# Restricted path integral: dropping the instantaneous detector

## 1. The result

A system with Hamiltonian $H$ starts in $\rho(0)$, uncorrelated with the detector. A Hermitian observable $A$ is monitored from time $0$ to $t$ with strength $\kappa>0$. For a record $a(s)$, the amplitude of each path $A(s)$ is weighted by

$$w_a=\exp\Big[-\kappa\int_0^t\big(A(s)-a(s)\big)^2ds\Big].\tag{1}$$

Cut time into slices of length $\epsilon$. Each slice contributes the operator $M_a e^{-iH\epsilon/\hbar}$, with

$$M_a=(2\kappa\epsilon/\pi)^{1/4}\,e^{-\kappa\epsilon(A-a)^2}.$$

The prefactor makes $\int M_a^2\,da=1$ and is absorbed into the measure on records. To first order in $\epsilon$ the rest is $1-i\epsilon H_a/\hbar$, so the unnormalised state for a given record evolves under

$$H_a=H-i\hbar\kappa\,\big(A-a(s)\big)^2.\tag{2}$$

The density matrix carries two paths, $A$ and $A'$, with difference $\Delta=A-A'$. Discarding the record means integrating over $a$ in each slice:

$$\int M_a(A)\,M_a(A')\,da=e^{-\kappa\epsilon\Delta^2/2}.\tag{3}$$

Since $\Delta^2\rho(A,A')$ is the matrix element of $[A,[A,\rho]]$, the limit $\epsilon\to0$ gives

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]-\frac{\kappa}{2}[A,[A,\rho]].\tag{4}$$

## 2. Where the assumption enters

Equation (1) compares the record at time $s$ with $A$ at the same instant: the detector has zero response time. This lets the weight factorise into one operator per slice. Both (2) and (4) rest on that factorisation.

Now give the detector a response time $\tau$. Assume that at time $r$ it registers

$$\tilde A(r)=\int_0^t g(r-s)A(s)\,ds,\qquad g(u)=\frac{e^{-u/\tau}}{\tau}\ \ (u\ge0),$$

with $g=0$ for $u<0$. Keep the Gaussian weight, with $\tilde A$ in place of $A$. The record runs over $0\le r<\infty$, so it includes the decaying signal after the coupling ends at $t$.

The weight now couples different slices of the path. It still factorises over slices of the record, so (3) applies with the filtered difference $\tilde\Delta$. The pair of paths acquires the factor

$$\mathcal F=\exp\Big[-\frac\kappa2\int_0^\infty\tilde\Delta^2\,dr\Big]=\exp\Big[-\frac\kappa2\int_0^t\!\!\int_0^t C(s-s')\,\Delta(s)\Delta(s')\,ds\,ds'\Big],\tag{5}$$

where

$$C(s-s')=\int_0^\infty g(r-s)\,g(r-s')\,dr=\frac{e^{-|s-s'|/\tau}}{2\tau}.$$

The kernel has unit area and tends to $\delta(s-s')$ as $\tau\to0$, which restores (4).

## 3. The corrected master equation

Take a free electron in one dimension: $H=p^2/2m$ and $A=x$.

Introduce a real Gaussian force $f$ of zero mean, with an overbar for its average:

$$\overline{f(s)f(s')}=\hbar^2\kappa\,C(s-s').$$

The Gaussian average of $\exp[(i/\hbar)\int f\Delta\,ds]$ equals (5). Hence $\rho=\overline{\rho_f}$, where $\rho_f$ evolves unitarily under $H-f(t)x$:

$$\dot\rho_f=-\frac i\hbar[H,\rho_f]+\frac i\hbar f(t)\,[x,\rho_f].\tag{6}$$

As an average of unitary evolutions, the map preserves trace and positivity for every $\tau$.

To average (6), use Gaussian integration by parts (the Furutsu–Novikov theorem, for zero-mean Gaussian $f$):

$$\overline{f(t)\rho_f(t)}=\hbar^2\kappa\int_0^t C(t-s)\,\overline{\frac{\delta\rho_f(t)}{\delta f(s)}}\,ds .$$

A kick at time $s$, carried forward by the propagator $U$ from $s$ to $t$, gives

$$\frac{\delta\rho_f(t)}{\delta f(s)}=\frac i\hbar\,[UxU^\dagger,\rho_f(t)].$$

The equations of motion are linear, so $UxU^\dagger=x-(t-s)p/m$ plus an $f$-dependent number, which drops out of the commutator. The average therefore closes:

$$\dot\rho=-\frac i\hbar[H,\rho]-\kappa\int_0^t C(u)\,\Big[x,\Big[x-\frac{u\,p}{m},\rho\Big]\Big]\,du .$$

Doing the integrals,

$$\boxed{\dot\rho=-\frac i\hbar[H,\rho]-\frac\kappa2\,b_0\,[x,[x,\rho]]+\frac{\kappa\tau}{2m}\,b_1\,[x,[p,\rho]]}\tag{7}$$

with

$$b_0=1-e^{-t/\tau},\qquad b_1=1-(1+t/\tau)\,e^{-t/\tau}.$$

Both functions rise from 0 to 1. No expansion in $\kappa$ or $\tau$ was made. The premises are free motion, a Gaussian weight, an exponential response and an uncorrelated start.

Equation (7) differs from (4) in two ways at first order in $\tau$:

- **A new term.** For $t\gg\tau$ it is $(\kappa\tau/2m)[x,[p,\rho]]$.
- **A delayed start.** The old term loses an effective time $\int_0^\infty(1-b_0)\,dt=\tau$.

## 4. Heating and spreading

Let $V_x$ and $V_p$ be the variances, taken finite, and $V_{xp}=\tfrac12\langle xp+px\rangle-\langle x\rangle\langle p\rangle$. For operators $O$ and $B$,

$$\mathrm{Tr}\big(O\,[x,[B,\rho]]\big)=\big\langle[[O,x],B]\big\rangle .$$

Among first and second moments, the nonzero cases are $[[p^2,x],x]=-2\hbar^2$ and $[[\tfrac12(xp+px),x],p]=\hbar^2$. Thus

$$\dot V_p=\hbar^2\kappa\,b_0,\qquad \dot V_{xp}=\frac{V_p}{m}+\frac{\hbar^2\kappa\tau}{2m}\,b_1,\qquad \dot V_x=\frac{2V_{xp}}{m}.$$

Write $\delta V$ for the excess over unmonitored motion. Integrating from $\delta V=0$,

$$\delta V_p=\hbar^2\kappa\,(t-\tau b_0),\qquad \delta V_{xp}=\frac{t\,\delta V_p}{2m},\qquad \delta V_x=\frac{\hbar^2\kappa}{m^2}\Big(\frac{t^3}{3}-\frac{\tau t^2}{2}+\tau^3b_1\Big).\tag{8}$$

At $\tau=0$ these give $\delta V_p=\hbar^2\kappa t$ and $\delta V_x=\hbar^2\kappa t^3/3m^2$. The relative corrections to those two values are

$$\eta_p=-\frac\tau t\,b_0,\qquad \eta_x=-\frac{3\tau}{2t}+3\Big(\frac\tau t\Big)^3b_1 .\tag{9}$$

**The first corrections are $-\tau/t$ and $-3\tau/2t$.** Their remainders are $(\tau/t)e^{-t/\tau}$ and at most $3(\tau/t)^3$.

In $\eta_x$ the new term contributes $+3\tau/2t$ and the delayed start contributes $-3\tau/t$. Setting $b_0=b_1=1$ from $t=0$ would therefore give the first correction the wrong sign.

## 5. Decoherence

Define the coherence at separation $d$ by

$$G(d,t)=\int\rho(x+d,x)\,dx=\big\langle e^{ipd/\hbar}\big\rangle .$$

Free motion conserves $G$. The force shifts $p$ by a Gaussian variable of variance $\delta V_p$, so

$$G(d,t)=G(d,0)\,\exp\Big[-\frac{\kappa d^2}{2}\,(t-\tau b_0)\Big].$$

For $\tau=0$ the $1/e$ time is $t_0=2/\kappa d^2$. For finite $\tau$ it is the root $t_d$ of

$$t_d-\tau\big(1-e^{-t_d/\tau}\big)=t_0 .\tag{10}$$

It follows that $t_0<t_d<t_0+\tau$. The first-order estimate $t_0+\tau$ exceeds $t_d$ by less than $\tau e^{-t_0/\tau}$.

The expansion parameter is $\tau/t_0=(d/d_*)^2$, with $d_*=\sqrt{2/\kappa\tau}$. For $d\gg d_*$ the left side of (10) tends to $t_d^2/2\tau$, and

$$t_d\simeq\frac2d\sqrt{\frac\tau\kappa}.\tag{11}$$

The decoherence time then falls as $1/d$ instead of $1/d^2$.

Over what range of separations does each approximation hold? The plot compares the root $t_d$ of (10) with $t_0$, $t_0+\tau$ and (11), with times in units of $\tau$ and separations in units of $d_*$, so the curves are the same for every $\kappa$ and $\tau$. The root follows $t_0$ for $d\ll d_*$ and stays close to $t_0+\tau$ up to about $d_*$; beyond that the first-order estimate levels off at $\tau$, while $t_d$ keeps falling and approaches the $1/d$ line of (11).

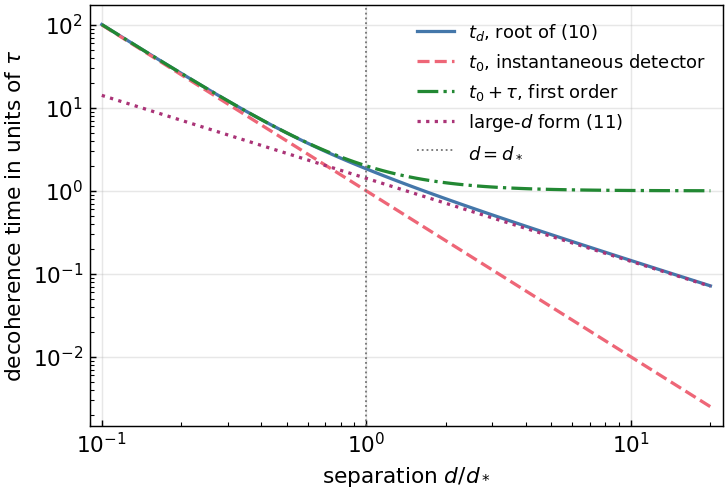

## 6. Size for a monitored electron

Take a free conduction electron in a model one-dimensional semiconductor channel, with a parabolic band and no scattering. Assume $m$ = 0.2 $m_e$, $\kappa$ = 0.001 nm⁻² ps⁻¹ and $\tau$ = 0.1 ps. All numbers below belong to this model.

**Heating.** The kinetic energy gained is $\delta V_p/2m$. For $t\gg\tau$ it grows at the rate $\hbar^2\kappa/2m$ = 0.190 meV/ps, as it does under (4). The finite response lowers it by the constant $\hbar^2\kappa\tau/2m$ = 0.0190 meV.

**Variances.** Equation (9) gives:

| $t$ (ps) | $\eta_p$ (%) | $\eta_x$, first order (%) | $\eta_x$, full (%) |
|---|---|---|---|
| 0.3 | -31.7 | -50.0 | -41.1 |
| 1 | -10.0 | -15.0 | -14.7 |
| 10 | -1.0 | -1.5 | -1.5 |

A minimum-uncertainty packet of initial width $\sigma_0$ has

$$V_x=\sigma_0^2+\Big(\frac{\hbar t}{2m\sigma_0}\Big)^2+\delta V_x .$$

For $\sigma_0$ = 20 nm and $t$ = 10 ps, the width $\sqrt{V_x}$ is 364.7 nm with an instantaneous detector and 362.4 nm with the finite response. The reduction is 0.63 %.

**Coherence.** The crossover separation is $d_*$ = 141 nm. Equation (10) gives:

| $d$ (nm) | $t_0$ (ps) | $t_0+\tau$ (ps) | $t_d$ (ps) |
|---|---|---|---|
| 10 | 20 | 20.1 | 20.1 |
| 100 | 0.200 | 0.300 | 0.295 |
| 1000 | 0.00200 | 0.102 | 0.0207 |

Neither (9) nor (10) contains $m$, so both tables also hold for an electron in vacuum with the same $\kappa$ and $\tau$.

At $d$ = 10 nm the response time lengthens the decoherence time by 0.50 %. At $d$ = 1000 nm it lengthens it by a factor of 10.3. There $d>d_*$, and (11) replaces the first-order estimate, giving 0.0200 ps.